## Return of an interstitial to a tracer

In interstitialcy diffusion, an interstitial that has just placed a tracer on an atom site may return and expel it. The resulting correlation between tracer jumps depends on the side from which the next push comes. The example is a model diamond crystal in which interstitials rest on tetrahedral (T) sites and move only by replacement, without memory of earlier events. The exact points come from a random walk on the fcc lattice of T sites, with lattice constant $a$.

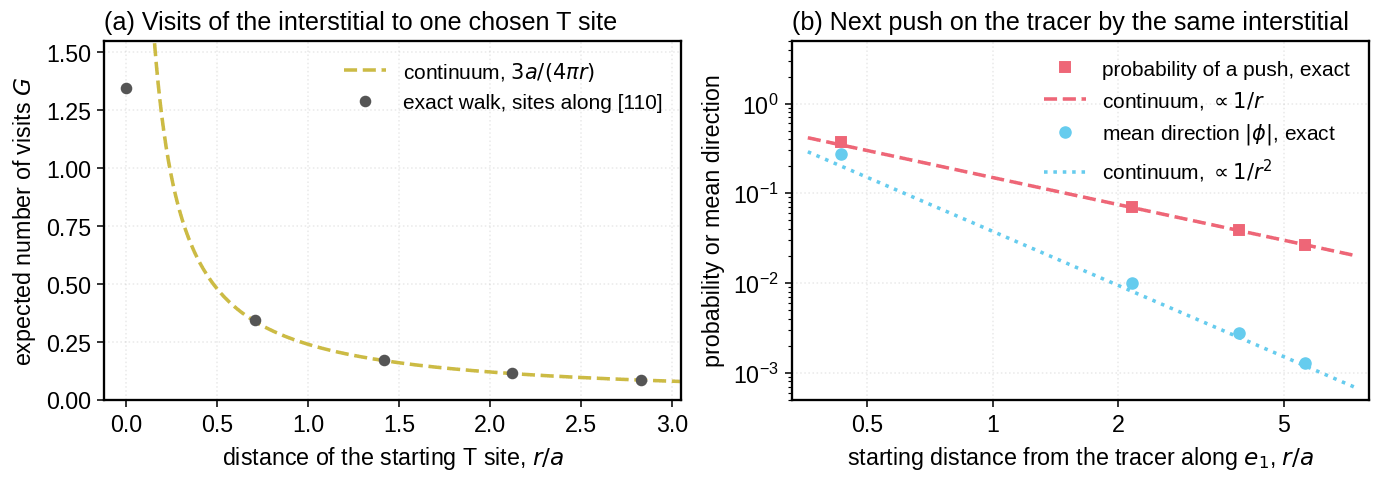

Let $G$ be the expected number of visits to a chosen T site, including any visit at the start, with $G_0$ for a start on that site and $G_1$ for a start on a nearest neighbour. These are the first two grey points in panel (a). Their vertical separation is fixed without a lattice integral: a walker starting on the site scores one visit, then steps to one of twelve equivalent neighbours. Hence

$$G_0-G_1=1.$$

The continuum curve diverges at the origin and cannot supply this difference.

**Direction of the push.** Let the unit vectors $\mathbf e_k$ point from the tracer to its four adjacent T sites. The vector $\boldsymbol\phi$ is the mean direction of the site from which the same interstitial next pushes the tracer, with escape counted as zero. It is generated by four sources $q\mathbf e_k$ on these sites. Since $\sum_k\mathbf e_k=0$, its length beside the tracer is

$$\lambda=q(G_0-G_1)=q.$$

The source strength is $q=\tfrac14+\lambda/12$: a quarter of the events push the tracer at once, and the second term compensates for free-walk steps that the tracer site interrupts. Thus $\lambda=3/11$, the height of the leftmost blue circle in panel (b).

**Probability of the push.** Here the four sources have equal sign, so the visits add instead of cancelling. Beside the tracer, the probability is

$$P=\frac{1+4G_1}{5+4G_1}.$$

This does require a lattice value. Inserting the height of the second grey point gives the leftmost salmon square.

**Loss of directional memory.** The same cancellation governs the far field. Equal sources leave a $1/r$ tail in the probability, whereas the vector sources leave only a difference of such tails, proportional to $1/r^2$. On the logarithmic axis, the widening gap between squares and circles measures the loss of directional information. The ratio $|\boldsymbol\phi|/P$ is the length of the mean direction among interstitials that do return. At the outermost pair it is about $1.3\times10^{-3}/2.7\times10^{-2}\approx0.05$: these interstitials push from the four sides almost equally often.

The tracer's jump correlation factor, its mean square displacement relative to independent jumps, depends on $\lambda$ but not separately on $P$:

$$f=1-\frac{\lambda}{9}=\frac{32}{33}.$$

Frequent returns are therefore compatible with nearly independent tracer jumps.